# Appendix: Time offset and order of sequential planar oxidations

## 1. Premises and conventions

An oxide of uniform thickness $x\ge 0$ covers a flat silicon surface, and the oxidant moves along the surface normal. A process consists of steps $j=1,2$ with durations $t_j>0$. Temperature and ambient are constant within a step and switch abruptly between steps. The premises are:

1. The oxidant flux $F$ is stationary, so it is the same at the gas–oxide interface, through the oxide and at the oxide–silicon interface.
2. The flux entering the oxide is $F=h\,(C^*-C_0)$. Here $C^*$ is the oxidant concentration in oxide at equilibrium with the gas, $C_0$ is the concentration just inside the outer surface, and $h$ is a transfer coefficient.
3. Transport through the oxide obeys Fick's law with constant diffusivity $D$, so $F=D\,(C_0-C_i)/x$, where $C_i$ is the concentration at the silicon.
4. The reaction is of first order, $F=k\,C_i$.
5. Unit volume of new oxide takes up $N$ oxidant molecules, so $dx/dt=F/N$.
6. The thickness is the only property of the oxide that one step hands to the next.

The quantities $h$, $k$, $D$, $C^*$ and $N$ are positive. They may differ between steps. The premises are taken to hold from $x=0$ onward.

## 2. Growth rate

Premises 2 to 4 give three concentration differences:

$$C^*-C_0=\frac{F}{h},\qquad C_0-C_i=\frac{Fx}{D},\qquad C_i=\frac{F}{k}.$$

Their sum is $C^*=F\,(1/h+x/D+1/k)$. Solving for $F$ and using premise 5 yields

$$\frac{dx}{dt}=\frac{C^*/N}{x/D+1/k+1/h}=\frac{B}{2x+A},$$

$$A=2D\left(\frac1k+\frac1h\right),\qquad B=\frac{2DC^*}{N}.$$

Both constants are positive. Step $j$ therefore has the rate

$$r_j(x)=\frac{B_j}{2x+A_j},\qquad r_j'(x)=-\frac{2B_j}{(2x+A_j)^2}<0,$$

where the prime denotes the derivative with respect to $x$. Growth slows as the oxide thickens.

## 3. The time offset belongs to the step

Let step $j$ start at thickness $x_i$, with its clock $t$ set to zero at that moment. Separating the variables and integrating from $x_i$ to $x$ gives

$$x^2+A_jx-x_i^2-A_jx_i=B_jt.$$

This can be written as

$$x^2+A_jx=B_j\,(t+\tau_j),\qquad \tau_j=\frac{x_i^2+A_jx_i}{B_j}.$$

The offset $\tau_j$ is the time that step $j$, with its own constants, would need to grow the thickness $x_i$ from bare silicon. It does not depend on how the initial oxide was grown.

Now let step 1 start at $x$ with offset $\tau_1$ and end at $y_1$. Then $y_1^2+A_1y_1=B_1(t_1+\tau_1)$. The offset of the following step 2 is evaluated at $y_1$ and satisfies

$$B_2\tau_2=y_1^2+A_2y_1=B_1(t_1+\tau_1)+(A_2-A_1)\,y_1.$$

The first term on the right carries over the accumulated product of $B$ and time. The second term depends on the intermediate thickness, and it vanishes when $A_1=A_2$. Through this term the order of the steps enters.

## 4. Steps as maps, and the case of equal $A$

The nonnegative root of the quadratic equation gives the thickness after step $j$ as a function of the thickness $x$ before it:

$$\Phi_j(x)=-\frac{A_j}{2}+\sqrt{\left(x+\frac{A_j}{2}\right)^2+B_jt_j}.$$

The intermediate thicknesses are $y_1=\Phi_1(x)$ and $y_2=\Phi_2(x)$. The final thicknesses are

$$x_{12}=\Phi_2(y_1),\qquad x_{21}=\Phi_1(y_2),$$

where the indexes are read in order of time: $x_{12}$ belongs to step 1 first. The effect of the order is defined as

$$\Delta=x_{12}-x_{21}.$$

If $A_1=A_2=A$, each step adds $B_jt_j$ to the same quantity $x^2+Ax$. Addition commutes, so both orders end at

$$x_{12}=x_{21}=-\frac A2+\sqrt{\left(x+\frac A2\right)^2+B_1t_1+B_2t_2}.$$

Hence $\Delta=0$ for equal $A$, whatever the values of $B_1$ and $B_2$.

## 5. Short steps

Because $2x+A_j>0$, the maps are smooth functions of the durations near $t_1=t_2=0$. If $t_2=0$, both orders reduce to $\Phi_1(x)$. If $t_1=0$, both reduce to $\Phi_2(x)$. Thus $\Delta$ vanishes whenever either duration is zero, and its Taylor series contains no pure powers of $t_1$ or $t_2$. The lowest possible term is proportional to $t_1t_2$, and its coefficient is the mixed derivative of $\Delta$ at zero durations.

For step 1 first, a short step 1 shifts the starting point of step 2 by $r_1(x)\,t_1$. This changes the rate of step 2 by $r_2'(x)\,r_1(x)\,t_1$. The mixed derivative of $x_{12}$ is therefore $r_1r_2'$. Exchanging the labels gives $r_2r_1'$ for $x_{21}$. Consequently

$$\Delta=t_1t_2\,(r_1r_2'-r_2r_1')+\text{terms of third and higher order in the durations}.$$

Inserting the rates gives

$$r_1r_2'-r_2r_1'=-\frac{2B_1B_2}{(2x+A_1)(2x+A_2)^2}+\frac{2B_1B_2}{(2x+A_2)(2x+A_1)^2}.$$

Over the common denominator $(2x+A_1)^2(2x+A_2)^2$, the numerator is $2B_1B_2\,[-(2x+A_1)+(2x+A_2)]=2B_1B_2(A_2-A_1)$. The leading term of $\Delta$ is

$$\boxed{\;\delta=\frac{2\,t_1t_2\,B_1B_2\,(A_2-A_1)}{(2x+A_1)^2(2x+A_2)^2}\;}$$

with $x$ the thickness before both steps. It is positive for $A_1<A_2$, so the step with the smaller $A$ should come first if the thicker oxide is wanted.

The meaning of "short" follows from the map, written as

$$\Phi_j(x)=x+\frac{2x+A_j}{2}\left(\sqrt{1+\varepsilon_j}-1\right),\qquad \varepsilon_j=\frac{4B_jt_j}{(2x+A_j)^2}.$$

The expansion of a single step in its duration is an expansion in $\varepsilon_j$, and its series converges for $\varepsilon_j<1$. In these variables the leading term is $\delta=(A_2-A_1)\,\varepsilon_1\varepsilon_2/8$.

## 6. Steps of any duration

The sign found for short steps holds for all positive durations. To show this, let

$$g_j(x)=\Phi_j(x)-x$$

be the oxide added by step $j$ when it starts at $x$. Differentiating $\Phi_j$ gives

$$g_j'(x)=\frac{2x+A_j}{2\Phi_j(x)+A_j}-1=-\frac{2g_j(x)}{2\Phi_j(x)+A_j}<0.$$

A step adds less oxide when it starts on a thicker one. Since $y_1>x$ and $y_2>x$, the two losses caused by running second are positive:

$$p=g_1(x)-g_1(y_2)>0,\qquad q=g_2(x)-g_2(y_1)>0.$$

The final thicknesses are $x_{12}=x+g_1(x)+g_2(y_1)$ and $x_{21}=x+g_2(x)+g_1(y_2)$. Their difference is

$$\Delta=p-q.$$

A second relation between $p$ and $q$ comes from the integrated growth law. Adding the laws of the two steps in each order gives

$$x_{12}^2-x^2+A_1g_1(x)+A_2g_2(y_1)=B_1t_1+B_2t_2,$$

$$x_{21}^2-x^2+A_2g_2(x)+A_1g_1(y_2)=B_1t_1+B_2t_2.$$

Subtracting the second line from the first leaves $x_{12}^2-x_{21}^2+A_1p-A_2q=0$. With $S=x_{12}+x_{21}$ and $x_{12}^2-x_{21}^2=S\,(p-q)$, this becomes

$$(S+A_1)\,p=(S+A_2)\,q.$$

Eliminating $p$ from $\Delta=p-q$ yields

$$\Delta=\frac{A_2-A_1}{S+A_1}\,q.$$

Both $q$ and $S+A_1$ are positive, so $\Delta$ has the sign of $A_2-A_1$. Two steps of positive duration give the same final thickness in both orders if and only if $A_1=A_2$. Otherwise the order with the smaller $A$ first gives the thicker oxide. The constants $B_j$ and the durations affect the size of the difference but not its sign.

The same relation bounds the size. Take $A_2>A_1$. Integrating $-g_2'$ from $x$ to $y_1$ gives

$$q=\int_x^{y_1}\frac{2g_2(\xi)}{2\Phi_2(\xi)+A_2}\,d\xi.$$

The rate falls during growth, so $g_2(\xi)<B_2t_2/(2\xi+A_2)$. Also $\Phi_2(\xi)>\xi$. The integrand is therefore smaller than $2B_2t_2/(2\xi+A_2)^2$, which is at most $2B_2t_2/(2x+A_2)^2$. The length of the interval obeys $y_1-x<B_1t_1/(2x+A_1)$ for the same reason. Finally, $S+A_1>2x+A_1$. Multiplying these bounds gives

$$0<\Delta<\delta.$$

For $A_1>A_2$, exchanging the labels gives $0<|\Delta|<|\delta|$. The short-step formula is thus an upper bound on the magnitude at any duration. At fixed step conditions this bound decreases as the initial thickness $x$ increases.

## 7. Illustration: reoxidation of a window beside a field oxide

A window is opened to bare silicon beside a field oxide of 400 nm. The window and the field are treated as two separate planar regions, each far enough from the edge for the premises to apply. Both regions receive the same two steps. The model uses these assumed constants and prescribed durations:

| Step | $A_j$ (nm), assumed | $B_j$ (nm²/s), assumed | $t_j$ (s) |
|---|---|---|---|
| 1 | 150 | 3 | 3600 |
| 2 | 250 | 80 | 600 |

For the field oxide, the offset is $\tau_1=$ 7.33 × 10⁴ s if step 1 comes first and $\tau_2=$ 3250 s if step 2 comes first. The same initial oxide thus has two different offsets. For the bare window both initial offsets are zero, but the second step needs an offset computed from the intermediate thickness. With step 1 first, $y_1=$ 53.2 nm and the offset of step 2 is 201 s.

The maps of Section 4 give the following thicknesses:

| Quantity | Window, $x=0$ | Field, $x=$ 400 nm |
|---|---|---|
| $y_1$ (nm) | 53.160 | 411.236 |
| $x_{12}$ (nm) | 157.384 | 454.266 |
| $y_2$ (nm) | 127.240 | 443.880 |
| $x_{21}$ (nm) | 152.379 | 454.185 |
| $\Delta$ (nm) | 5.01 | 0.0804 |
| $\delta$ (nm) | 73.7 | 0.104 |
| $\varepsilon_1$ | 1.92 | 0.0479 |
| $\varepsilon_2$ | 3.07 | 0.174 |

In both regions $\Delta$ is positive, as $A_1<A_2$ requires, and smaller than $\delta$. In the window both $\varepsilon_j$ exceed 1. The steps are not short there, and $\delta$ serves as a bound while the maps supply the thickness. On the field oxide both $\varepsilon_j$ are below 1, and $\delta$ lies closer to $\Delta$ in relative terms.

The effect of the order, $\Delta$, is plotted on a logarithmic scale with its bound $\delta$ against the initial thickness $x$, with $A_j$, $B_j$ and $t_j$ fixed at the values listed for the two steps. Both curves fall as $x$ increases, and the ratio $\delta/\Delta$ drops from 14.7 on bare silicon to 1.30 at the field thickness of 400 nm.

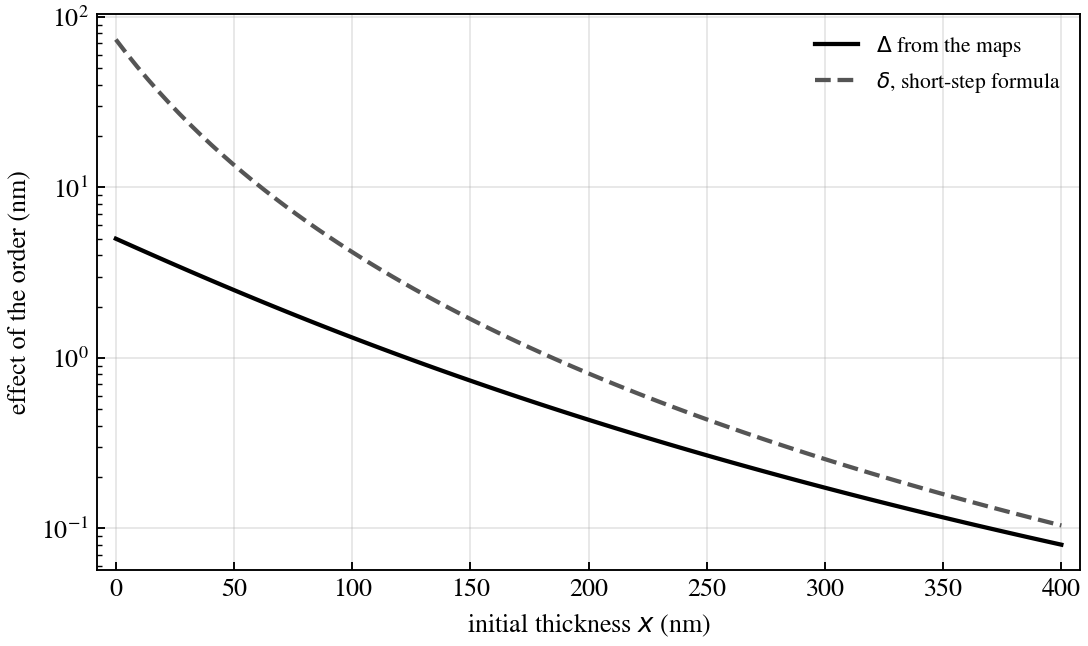

The order also changes the contrast between the regions. The field oxide ends thicker than the window oxide by 296.9 nm with step 1 first and by 301.8 nm with step 2 first. In this model, running the smaller-$A$ step first gives the thicker window oxide and the smaller thickness difference to the field.